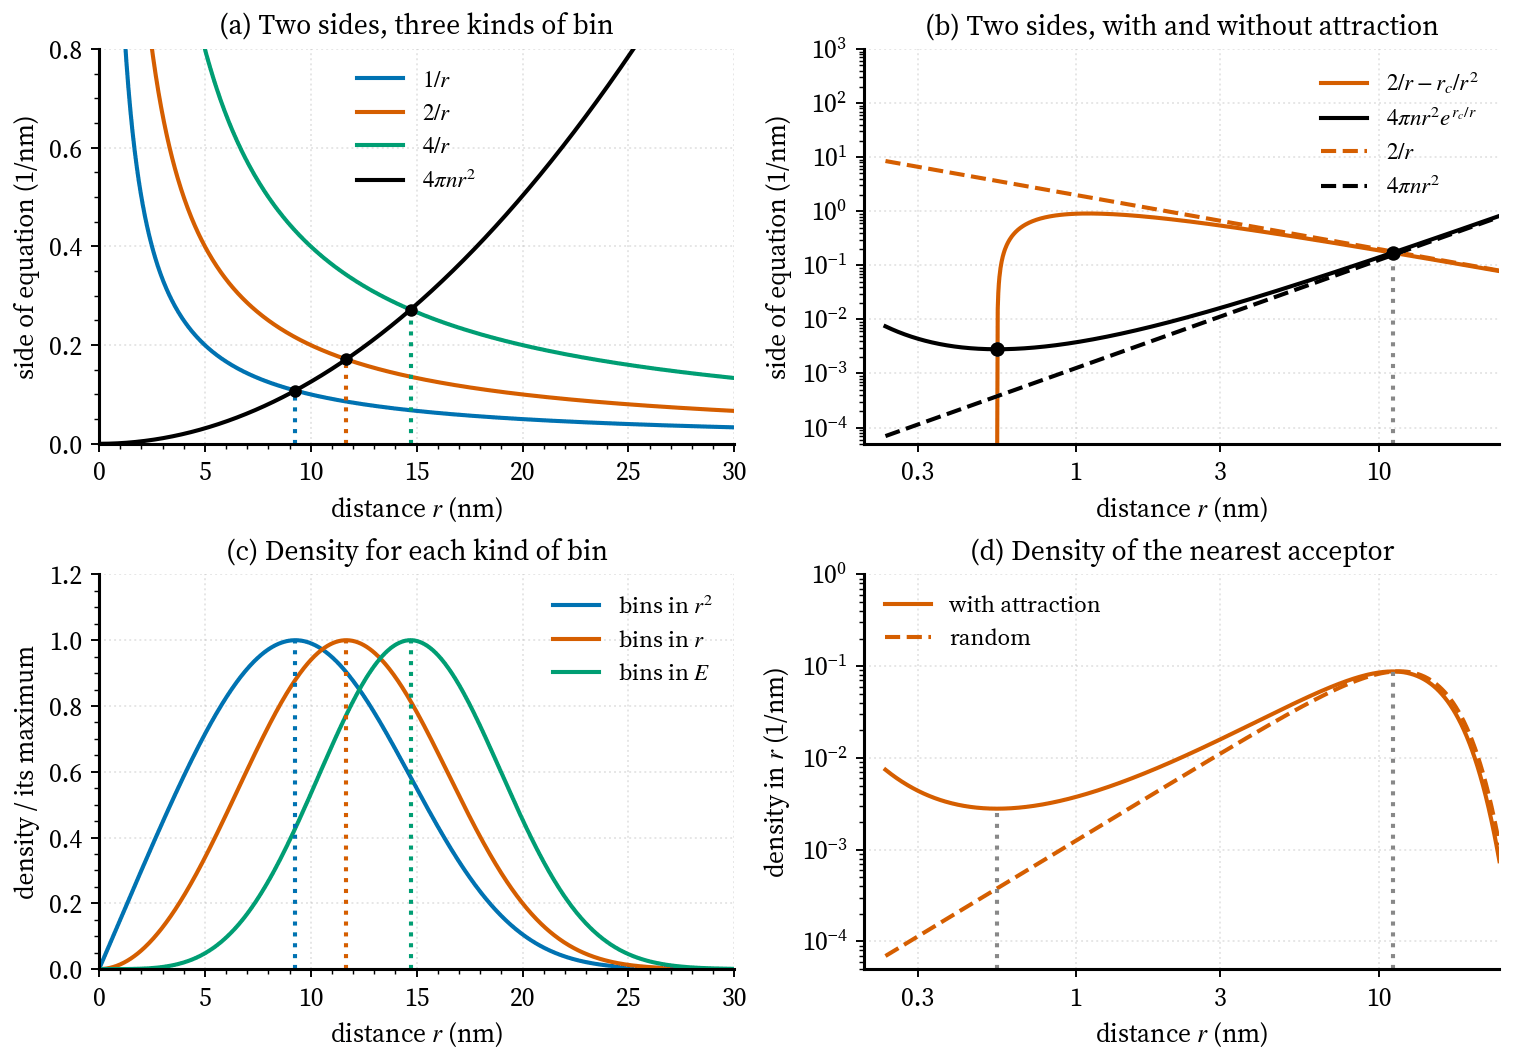

How densely are the acceptors packed? The positions of the maxima in panel (c) are enough to tell. The curves are calculated distributions of the distance from a donor to its nearest acceptor, for acceptors placed at random with density $n$. They differ in one setting: the bins have equal width in $r^2$, in $r$, or in the Coulomb shift $E\propto 1/r$.

Panel (a) locates each maximum as a crossing. The coloured curve $k/r$ is the relative growth rate of the density's power-law factor $r^k$. The black curve is the rate at which closer acceptors use up the chance of being nearest. Where they balance,

$$n=\frac{k}{4\pi r^3},\qquad k=1,\,2,\,4 .$$

I read the outer two crossings to ±0.2 nm:

- **Blue**, $k=1$, $r=9.3$ nm: $n=(0.99\pm0.06)\times10^{-4}\ \mathrm{nm^{-3}}$
- **Teal**, $k=4$, $r=14.7$ nm: $n=(1.00\pm0.04)\times10^{-4}\ \mathrm{nm^{-3}}$

So $n\approx1.0\times10^{17}\ \mathrm{cm^{-3}}$, to about 5 %. The orange crossing is left for you: read it, insert $k=2$, and see whether your density falls within these ranges.

The bin setting moves the maximum, and $k$ compensates for it. Put $k=2$ with the teal position and the density comes out too low by a factor of two, far outside the reading error.

The setting also affects precision. With a histogram alone, you would have to judge the maximum from the rounded tops in (c). If heights can be judged to 1 %, the blue top is uncertain by about ±0.8 nm and the teal one by ±0.6 nm. Since $\delta n/n=3\,\delta r/r$, that means 26 % against 12 % in density. For smooth curves read this way, bins in $E$ pin down $n$ about twice as well as bins in $r^2$; counting noise in a finite sample would need its own estimate.